Phonon-controlled temperature coefficient of avalanche breakdown

An avalanche photodiode or single-photon pixel is biased relative to its breakdown voltage V_B. When the chip warms, V_B moves and the overbias moves with it. This tutorial derives the shift for a layer of uniform field in which phonon scattering sets the carriers' mean free path. The result is

(1/V_B) dV_B/dT = Ep / [k T² sinh(Ep/(k T))],

where Ep is the phonon energy, k the Boltzmann constant and T the absolute temperature. Two derivations follow, then their assumptions, then numbers for a germanium diode.

1. Premises and conventions

The avalanche layer fills 0 < x < W. Electrons drift towards +x and holes towards −x. E is the magnitude of the field, the same at every x, and V = E W is the voltage across the layer. V_B is this layer voltage at breakdown, so a built-in potential has to be added to the applied reverse bias before the two are compared.

The ionisation coefficients α (electrons) and β (holes) count the pairs created per unit length of path by one carrier. Five premises define the model.

(a) α and β are local: they depend on the field and the temperature, and not on the distance a carrier has already travelled.

(b) Field and temperature enter through one product, u = E λ(T), so that α = A(u) and β = B(u). The functions A and B are positive, continuous and strictly increasing, and contain no further temperature dependence. Fixed ionisation thresholds are part of this premise.

(c) The mean free path is λ(T) = λ0 tanh(Ep/(2kT)), with λ0 and Ep independent of temperature. If electrons and holes have different values of λ0, their constant ratio is absorbed into B.

(d) W does not change with temperature.

(e) The layer breaks down at some field at each temperature considered.

Let n(x) be the electron particle flux towards +x and p(x) the hole particle flux towards −x. Every ionisation adds one carrier to each flux, so in the steady state

dn/dx = α n + β p,
dp/dx = −(α n + β p).

Adding the equations shows that J = n + p is the same at every x. With the abbreviation δ = α − β, replacing p by J − n in the first equation and n by J − p in the second gives

dn/dx = δ n + β J,
dp/dx = δ p − α J.

Multiplying each by exp(−δx) turns the left-hand terms into total derivatives:

d/dx [n exp(−δx)] = β J exp(−δx),
d/dx [p exp(−δx)] = −α J exp(−δx).

Both routes start from these two lines.

2. Route 1: solve the threshold equation

Step 1: the multiplication factor. Inject an electron flux n(0) = n0 at the left edge and no holes at the right edge, p(W) = 0. Then n(W) = J, and the multiplication factor is M = J/n0. Integrating the electron equation from 0 to W gives

J exp(−δW) − n0 = β J [1 − exp(−δW)]/δ.

Divide by J and collect terms, using δ + β = α:

1/M = [α exp(−δW) − β]/δ.

For α = β the limit δ → 0 gives 1/M = 1 − αW.

Step 2: the threshold. Define the logarithmic mean of the two coefficients,

L = (α − β)/ln(α/β), with L = α when α = β.

Since ln(α/β) = δ/L, the multiplication formula becomes

1/M = β {exp[δ(1/L − W)] − 1}/δ.

The fraction {exp(δq) − 1}/δ has the sign of q for either sign of δ. Therefore 1/M is positive while W L < 1 and reaches zero at

W L = 1.

This is the breakdown condition.

Step 3: one threshold value of u. The logarithmic mean can be written as

L = ∫ α^s β^(1−s) ds, with s from 0 to 1,

because the integral equals β[(α/β) − 1]/ln(α/β). The integrand rises when either coefficient rises. Since A and B increase with u, L also increases strictly with u. Hence W L(u) = 1 has one root at most, and premise (e) supplies it. Call it u*.

Neither W nor the functions A and B depend on temperature, so u* does not depend on temperature either. From u* = E_B λ(T),

V_B(T) = E_B W = u* W/λ(T) = (u* W/λ0) coth(Ep/(2kT)).

Step 4: differentiate. Let z = Ep/(2kT), so dz/dT = −Ep/(2kT²). Then

d ln(coth z)/dz = −1/(sinh z cosh z) = −2/sinh(2z).

Multiplying the two derivatives,

(1/V_B) dV_B/dT = [−2/sinh(2z)] × [−Ep/(2kT²)] = Ep/[kT² sinh(Ep/(kT))].

The two minus signs cancel. Warming shortens λ, and a larger field is then needed to restore the same product E λ.

3. Route 2: compare two self-sustained avalanches

This route does not solve for the threshold. It takes the breakdown states at two temperatures and shows by a bilinear identity that they must share the same u. The temperature dependence then comes from counting phonons.

Step 1: the self-sustained state. At breakdown a current flows with no injection at either edge:

n(0) = 0 and p(W) = 0, with J ≠ 0.

Normalise the state to J = 1. The two total-derivative equations of Section 1 show that n exp(−δx) rises from zero at x = 0, and that p exp(−δx) falls to zero at x = W. Both fluxes are therefore positive inside the layer.

Step 2: weights from the first state. Let subscript 1 denote the breakdown state at temperature T1 and subscript 2 the one at T2. From state 1 build

a = p1 exp(−δ1 x),
b = n1 exp(−δ1 x),
s = a + b = exp(−δ1 x).

The same total-derivative equations give

da/dx = −α1 s,
db/dx = β1 s,

with a(W) = 0 and b(0) = 0.

Step 3: the bilinear identity. Form Q = a n2 − b p2 and let g2 = α2 n2 + β2 p2, so that dn2/dx = g2 and dp2/dx = −g2. Then

dQ/dx = −α1 s n2 + a g2 − β1 s p2 + b g2
= s [(α2 − α1) n2 + (β2 − β1) p2].

At x = 0 both n2 and b vanish, so Q(0) = 0. At x = W both a and p2 vanish, so Q(W) = 0. Integrating over the layer,

∫ exp(−δ1 x) [(α2 − α1) n2 + (β2 − β1) p2] dx = 0, with x from 0 to W.

This holds for any two pairs of coefficients at which the same layer breaks down.

Step 4: equal u. Suppose u2 > u1. By premise (b), α2 > α1 and β2 > β1, so the integrand is positive throughout the interior and the integral cannot vanish. If u2 < u1, the integrand is negative and the same contradiction appears. Hence u2 = u1, which means

E_B(T2) λ(T2) = E_B(T1) λ(T1).

Step 5: count the phonons. Let N be the thermal occupation of a phonon mode of energy Ep,

N = 1/[exp(Ep/(kT)) − 1].

Phonon emission occurs at a rate per unit length proportional to N + 1, and absorption at a rate proportional to N. Take the same prefactor 1/λ0 for both. The total is (2N + 1)/λ0, so

λ = λ0/(2N + 1).

Because 2N + 1 = coth(Ep/(2kT)), this reproduces premise (c). Step 4 then says that V_B is proportional to 2N + 1.

Step 6: the temperature derivative. Differentiating the occupation gives

dN/dT = N(N + 1) Ep/(kT²),

and therefore

(1/V_B) dV_B/dT = [2/(2N + 1)] dN/dT = [2N(N + 1)/(2N + 1)] Ep/(kT²).

With z = Ep/(2kT) as before,

N = exp(−z)/(2 sinh z) and N + 1 = exp(z)/(2 sinh z),

so N(N + 1) = 1/(4 sinh² z). Dividing by 2N + 1 = cosh z/sinh z and multiplying by 2 gives

2N(N + 1)/(2N + 1) = 1/(2 sinh z cosh z) = 1/sinh(Ep/(kT)).

The coefficient is again Ep/[kT² sinh(Ep/(kT))].

4. What each route assumes

Both routes use the uniform field, the fixed width, local coefficients and the single variable u. They differ in the remaining inputs.

Route 1 defines breakdown by diverging multiplication of injected electrons. It needs the closed solution of the flux equations and the monotonic logarithmic mean. It takes the tanh law for λ as given, whatever its origin.

Route 2 defines breakdown by a current that sustains itself without injection. It needs a breakdown state at each of the two temperatures and the monotonic functions A and B, but no explicit threshold equation. It obtains the tanh law from thermal occupation of one phonon energy, with equal prefactors for emission and absorption.

Premise (b) also excludes a separate factor 1/λ in front of the coefficients. Its effect can be derived. Suppose instead that

α = (λr/λ) A(Eλ) and β = (λr/λ) B(Eλ),

where λr is a fixed length equal to λ at the temperature of interest. The logarithmic mean scales with its arguments, so the threshold becomes

W L(u) = λ/λr,

where L(u) is still formed from A(u) and B(u). Define the logarithmic slope g = d ln L/d ln u, and let A and B be differentiable with g > 0. A small change of temperature then obeys

g d ln u = d ln λ.

Since V_B = u W/λ, it follows that

d ln V_B = d ln u − d ln λ = −(1 − 1/g) d ln λ.

The temperature coefficient is now (1 − 1/g) times the earlier result. Before Ep is extracted from a measured coefficient, the form of α and β therefore has to be fixed.

5. Germanium diode: the numbers

Take a germanium diode at T = 250 K with Ep = 37 meV. The compiled optical-phonon (LTO) wavenumber of germanium, 300.9 cm⁻¹ at 300 K (Ioffe Institute), corresponds to 37.3 meV, which lies within 1 % of the given Ep.

The steps of the calculation are:

Ratio Ep/(kT): 1.72
Phonon occupation N: 0.219
sinh(Ep/(kT)): 2.70
Temperature coefficient: 0.00255 K⁻¹

The coefficient follows from T, Ep and the premises. It needs neither W nor λ0, nor the detailed shape of A and B. It is the model's value for this diode.

A voltage shift does require V_B. For a model diode, take an assumed width W = 1000 nm, an assumed λ0 = 10 nm, and the assumed coefficients

A(u) = K exp(−Ue/u) and B(u) = K exp(−Uh/u),

with assumed parameters K = 5 × 10⁵ cm⁻¹, Ue = 0.6 V and Uh = 0.5 V. The mean free path at 250 K is 6.96 nm. Solving W L(u) = 1 gives u* = 0.140 V and

V_B = u* W/λ = 20.1 V.

The local slope is V_B times the temperature coefficient, or 51.2 mV/K.

For the same model diode the logarithmic slope is g = 3.89. If the coefficients carried the extra factor λr/λ of Section 4, the temperature coefficient would be 0.00189 K⁻¹, which is 0.743 times the value above.

6. Consequences for a biased pixel

An upper bound. With y = Ep/(kT), the result reads

(1/V_B) dV_B/dT = (1/T) × y/sinh y.

The series sinh y = y + y³/6 + … has positive terms, so y/sinh y is below 1 for every y > 0 and falls as y grows. The coefficient therefore lies below 1/T and approaches 1/T when kT is much larger than Ep. At 250 K the factor y/sinh y is 0.637.

How close does the temperature coefficient come to its upper bound at different temperatures? The plot shows the coefficient and 1/T against T, with the phonon energy held at Ep = 37 meV. On warming, the coefficient first rises from far below the bound, passes through a maximum, and then falls while the gap to 1/T closes.

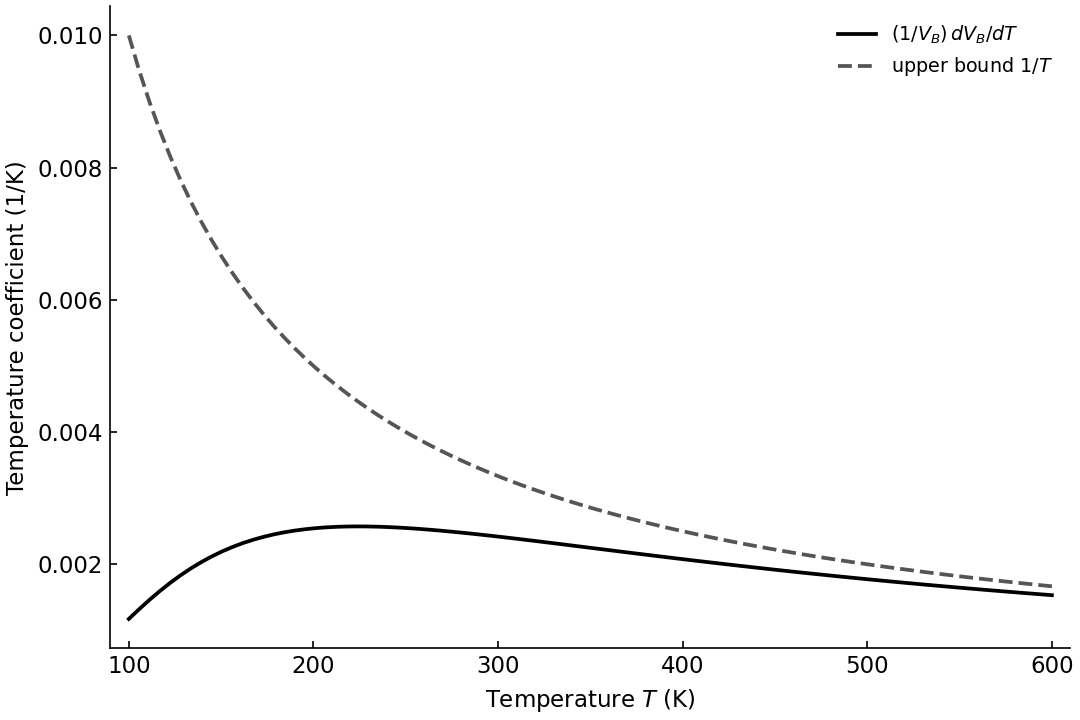

A finite temperature step. For a large change, use the ratio of coth values instead of the local slope:

V_B(T2)/V_B(T1) = coth(Ep/(2kT2))/coth(Ep/(2kT1)).

Let the model diode warm from 250 K to 300 K at constant layer voltage, starting with an overbias of 4 V. The ratio formula gives a rise in V_B of 2.66 V, which leaves an overbias of 1.34 V. Extending the tangent at 250 K gives a rise of 2.56 V, which is too small.

The sign of this error follows from the slope. Differentiating V_B = (u* W/λ0) coth z gives

dV_B/dT = (u* W/λ0) (2k/Ep) (z/sinh z)².

As T rises, z falls and z/sinh z grows. The slope in volts per kelvin therefore increases with temperature, and a tangent drawn at the lower temperature underestimates the rise.

Holding the overbias constant requires the layer voltage to follow V_B(T). A compensation circuit with a constant slope matches this curve at two temperatures at most, because the slope of V_B increases strictly.

7. Exercise: from a coefficient to a phonon energy

A made-up reading on a diode that obeys the premises gives (1/V_B) dV_B/dT = 0.002 K⁻¹ at 250 K. Find Ep.

Solution. Multiply the reading by T to obtain the dimensionless number r = 0.500. The equation to solve is

y/sinh y = r.

The left side falls continuously from 1 to 0 as y runs from 0 to infinity, so any r between 0 and 1 gives one solution. Here y = 2.18, and Ep = y k T = 46.9 meV.

A reading with r of 1 or more has no solution with positive Ep. Such a diode violates at least one premise of the model.